# Half-line Hamiltonian with a Robin boundary condition: margin comments

**The statement under comment.** A particle of constant mass $m>0$ moves on $x>0$ with Hamiltonian $-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}$ in $L^2(0,\infty)$. The self-adjoint realisations are $H_\gamma$, with $\psi'(0)=\gamma\,\psi(0)$ and $\gamma$ real, and $H_D$, with $\psi(0)=0$. For $H_\gamma$ the reflection amplitude is
$$r(k)=\frac{ik+\gamma}{ik-\gamma},\qquad k>0.$$
A bound state exists if and only if $\gamma<0$. It is then single, with energy $E_b=-\hbar^2\gamma^2/2m$.

**Conventions.** The inner product $\langle\psi,\phi\rangle=\int_0^\infty\psi^*\phi\,dx$ is antilinear in its first entry. Time dependence is $e^{-iEt/\hbar}$, so $e^{-ikx}$ travels towards the boundary. The incoming wave has amplitude 1.

## 1. At "realisations": which operator is being extended?

Start from $H_0=-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}$ on $C_c^\infty(0,\infty)$, the smooth functions whose support is compact and stays away from $0$. This domain is dense, and $H_0$ is symmetric because integration by parts leaves no boundary terms.

A function $\phi\in L^2$ lies in the domain of $H_0^*$ if some $\eta\in L^2$ satisfies $\langle\phi,H_0f\rangle=\langle\eta,f\rangle$ for every test function $f$. This says that $-\frac{\hbar^2}{2m}\phi''=\eta$ in the sense of distributions. Since $\eta$ is square integrable, it is integrable on each interval $(0,X)$. Hence $\phi$, after a change on a null set, is continuously differentiable up to $x=0$, and $\phi'$ is absolutely continuous on $[0,X]$. The numbers $\phi(0)$ and $\phi'(0)$ therefore exist.

Conversely, if $\phi$ has this regularity and $\phi,\phi''\in L^2$, two integrations by parts put it in the domain. Call this domain $W$. On it $H_0^*$ acts as $-\frac{\hbar^2}{2m}\frac{d^2}{dx^2}$.

## 2. At "the terms at infinity vanish": why?

Square integrability alone does not make a function tend to zero, so the second derivative has to help. Measure $x$ in a fixed unit of length, let $I=[a,a+1]$, and write $\|\cdot\|_I$ for the $L^2$ norm on $I$. The weight $w(y)=6(y-a)(a+1-y)$ vanishes at both ends of $I$ and has integral 1. For $\psi\in W$ and $x\in I$,
$$\psi'(x)=\int_I w(y)\Big[\psi'(y)+\int_y^x\psi''(z)\,dz\Big]dy=-\int_I w'\psi\,dy+\int_I w(y)\int_y^x\psi''(z)\,dz\,dy .$$
Since $\int_I w'^2dy=12$, the Cauchy–Schwarz inequality gives
$$|\psi'(x)|\le\sqrt{12}\,\|\psi\|_I+\|\psi''\|_I .$$
Both norms tend to zero as $a\to\infty$, so $\psi'(x)\to0$. Averaging $\psi(x)=\psi(y)+\int_y^x\psi'\,dz$ over $y\in I$ gives $|\psi(x)|\le\|\psi\|_I+\sup_I|\psi'|$, so $\psi(x)\to0$ as well.

## 3. At "integrate by parts": what remains?

For $\psi,\phi\in W$ the upper limit contributes nothing, by comment 2. The lower limit leaves
$$\langle\psi,H_0^*\phi\rangle-\langle H_0^*\psi,\phi\rangle=\frac{\hbar^2}{2m}\,\big[\psi^*(0)\phi'(0)-\psi'^*(0)\phi(0)\big].$$
Collect the boundary data in $\Gamma\psi=(\psi(0),\psi'(0))\in\mathbb C^2$, and define
$$b(u,v)=u_1^*v_2-u_2^*v_1 .$$
The right-hand side is $\frac{\hbar^2}{2m}b(\Gamma\psi,\Gamma\phi)$. Every pair $(\alpha,\beta)$ occurs as boundary data: for any $q>0$, the function $[\alpha+(\beta+q\alpha)x]e^{-qx}$ lies in $W$ and has value $\alpha$ and slope $\beta$ at $0$.

## 4. At "all": why is there no other extension?

Let $A$ be a self-adjoint extension of $H_0$ with domain $D$. From $H_0\subset A$ follows $A=A^*\subset H_0^*$, so $D\subset W$ and $A$ acts as the same differential expression.

For any restriction $A$ of $H_0^*$ that extends $H_0$, the definition of the adjoint and comment 3 give
$$D(A^*)=\{\phi\in W:\ b(\Gamma\psi,\Gamma\phi)=0\ \text{for all }\psi\in D\}=\Gamma^{-1}(V^\perp).$$
Here $V=\Gamma D$, and $V^\perp$ is the set of $v$ with $b(u,v)=0$ for all $u\in V$. The form $b$ is nondegenerate, so $\dim V^\perp=2-\dim V$.

If $A$ is self-adjoint, then $D=\Gamma^{-1}(V^\perp)$. Applying $\Gamma$, which is onto, gives $V=V^\perp$, hence $\dim V=1$. Let $(\alpha,\beta)$ span $V$. The condition $b=0$ on this vector reads $\alpha^*\beta-\beta^*\alpha=0$, so $\alpha^*\beta$ is real. Two cases remain:

- If $\alpha\ne0$, then $\gamma=\beta/\alpha=\alpha^*\beta/|\alpha|^2$ is real, and $\psi'(0)=\gamma\psi(0)$.
- If $\alpha=0$, then $\psi(0)=0$.

Conversely, each such line satisfies $V\subset V^\perp$. Both spaces have dimension 1, so they coincide. The domain $D=\Gamma^{-1}(V)$ then obeys $D(A^*)=D$, which is self-adjointness.

## 5. At "the reflection amplitude": where does the sign come from?

For $E=\hbar^2k^2/2m>0$ take $\varphi_k(x)=e^{-ikx}+r\,e^{ikx}$. The boundary condition reads
$$ik(r-1)=\gamma(1+r)\quad\Longrightarrow\quad r(ik-\gamma)=ik+\gamma ,$$
which is the stated $r$. Multiplying numerator and denominator by $-i$ gives
$$r=\frac{k-i\gamma}{k+i\gamma}=e^{-2i\arctan(\gamma/k)} .$$
Thus $|r|=1$ for real $\gamma$: the reflected flux equals the incident flux.

## 6. At "one bound state": have all energies been tried?

Eigenvalues of a self-adjoint operator are real, and by comment 2 each eigenfunction tends to zero at infinity.

- For $E>0$ the solutions are combinations of $e^{\pm ikx}$. They are periodic, so one that tends to zero vanishes identically.
- For $E=0$ the solutions are $\alpha+\beta x$, and the same conclusion holds.
- For $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$, decay selects $e^{-\kappa x}$. The boundary condition demands $-\kappa=\gamma$.

The last case has a solution exactly when $\gamma<0$. With $\kappa=-\gamma$, the normalised state is
$$\psi_b(x)=\sqrt{2\kappa}\,e^{-\kappa x},\qquad E_b=-\frac{\hbar^2\gamma^2}{2m}.$$
For $H_D$ the condition $\psi(0)=0$ excludes $e^{-\kappa x}$, so there is no bound state.

## 7. At "negative energy": how, without a potential?

One integration by parts for $\psi$ in the domain of $H_\gamma$ gives
$$\langle\psi,H_\gamma\psi\rangle=\frac{\hbar^2}{2m}\Big[\int_0^\infty|\psi'|^2dx+\gamma|\psi(0)|^2\Big].$$
The boundary term carries the sign of $\gamma$. In $\psi_b$ the integral is $\kappa^2$ and the boundary term is $-2\kappa^2$. Their sum is $-\kappa^2$, in agreement with $E_b$.

## 8. At "complete set": does the bound state have to be included?

Use $|r|=1$ and $r(k)^*=r(-k)$. As distributions in $x,y>0$,
$$\frac1{2\pi}\int_0^\infty\varphi_k(x)\varphi_k^*(y)\,dk=\delta(x-y)+\rho(x+y),\qquad \rho(s)=\frac1{2\pi}\int_{-\infty}^{\infty}r(k)e^{iks}dk .$$
Write $r=1+\dfrac{2\gamma}{ik-\gamma}$. The 1 contributes $\delta(s)$, which vanishes for $s>0$. The rest depends on the sign of $\gamma$.

- For $\gamma=-\kappa<0$ it is $-2\kappa/(\kappa+ik)$. Since $\int_0^\infty e^{-\kappa s}e^{-iks}ds=1/(\kappa+ik)$, Fourier inversion gives $\rho(s)=-2\kappa e^{-\kappa s}$ for $s>0$.
- For $\gamma>0$ it is $-2\gamma/(\gamma-ik)$. Since $\int_{-\infty}^0e^{\gamma s}e^{-iks}ds=1/(\gamma-ik)$, its inverse transform lives on $s<0$, and $\rho(s)=0$ for $s>0$.
- For $\gamma=0$ it is absent.

In the first case the deficit $-2\kappa e^{-\kappa(x+y)}$ is cancelled by $\psi_b(x)\psi_b(y)$. Hence
$$\|f\|^2=|\langle\psi_b,f\rangle|^2+\frac1{2\pi}\int_0^\infty|\langle\varphi_k,f\rangle|^2dk ,$$
where the first term is present for $\gamma<0$ and absent for $\gamma\ge0$. The identity holds for test functions and extends to $L^2(0,\infty)$ by density.

## 9. At "Dirichlet at infinite $\gamma$": in which sense, and with which sign?

Take $q>0$ with $q\ne-\gamma$. The inverse of $H_\gamma+\hbar^2q^2/2m$ has the kernel
$$G_\gamma(x,y)=\frac{m}{\hbar^2q}\Big[e^{-q|x-y|}+\frac{q-\gamma}{q+\gamma}\,e^{-q(x+y)}\Big].$$
Its slope in $x$ jumps by $-2m/\hbar^2$ at $x=y$, it decays at infinity, and it obeys the boundary condition at $x=0$. For $H_D$ the coefficient of the second exponential is $-1$. Subtraction gives
$$G_\gamma-G_D=\frac{2m}{\hbar^2}\,\frac{e^{-qx}e^{-qy}}{q+\gamma}.$$
This is a rank-one operator. Since $\int_0^\infty e^{-2qx}dx=1/(2q)$, its norm is $\dfrac{m}{\hbar^2q\,|q+\gamma|}$, which tends to zero for $\gamma\to+\infty$ and for $\gamma\to-\infty$. Both limits give $H_D$ in the norm-resolvent sense. In the second limit the bound state does not survive: $E_b\to-\infty$ while its decay length $1/|\gamma|$ shrinks to zero.

## 10. At "surface state": a number

Consider a one-band effective-mass model of a Shockley state at a metal surface. The crystal fills $x>0$, $\psi$ is the envelope function, the momentum along the surface is zero, and energies are counted from a band minimum with a gap below it. The surface enters through $\gamma$ alone.

The assumed parameters are an effective mass of 0.4 electron masses and $\gamma=$ −2 nm$^{-1}$. Since $\gamma$ is negative, there is one surface state. Its energy lies
$$\frac{\hbar^2\gamma^2}{2m}=$$
0.381 eV below the band minimum, and its density $|\psi_b|^2$ falls by a factor $e$ over $1/(2|\gamma|)=$ 0.250 nm.

For a band electron at an assumed energy of 0.1 eV above the minimum, $k=\sqrt{2mE}/\hbar=$ 1.02 nm$^{-1}$. The same $\gamma$ gives it the reflection phase $-2\arctan(\gamma/k)=$ 2.19 rad.

The plot below shows this phase against $\gamma$ for band electrons at 0.01, 0.1 and 1 eV, with the effective mass held at 0.4 electron masses. Every curve passes through zero at $\gamma=0$ and tends to $\pi$ on the negative side and to $-\pi$ on the positive side, which both mean $r=-1$, the Dirichlet value. The lower the energy, the smaller the $|\gamma|$ at which the phase comes close to these limits.

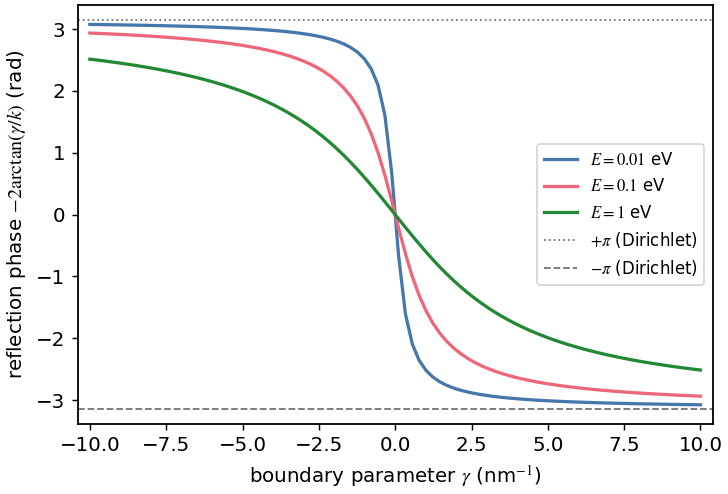

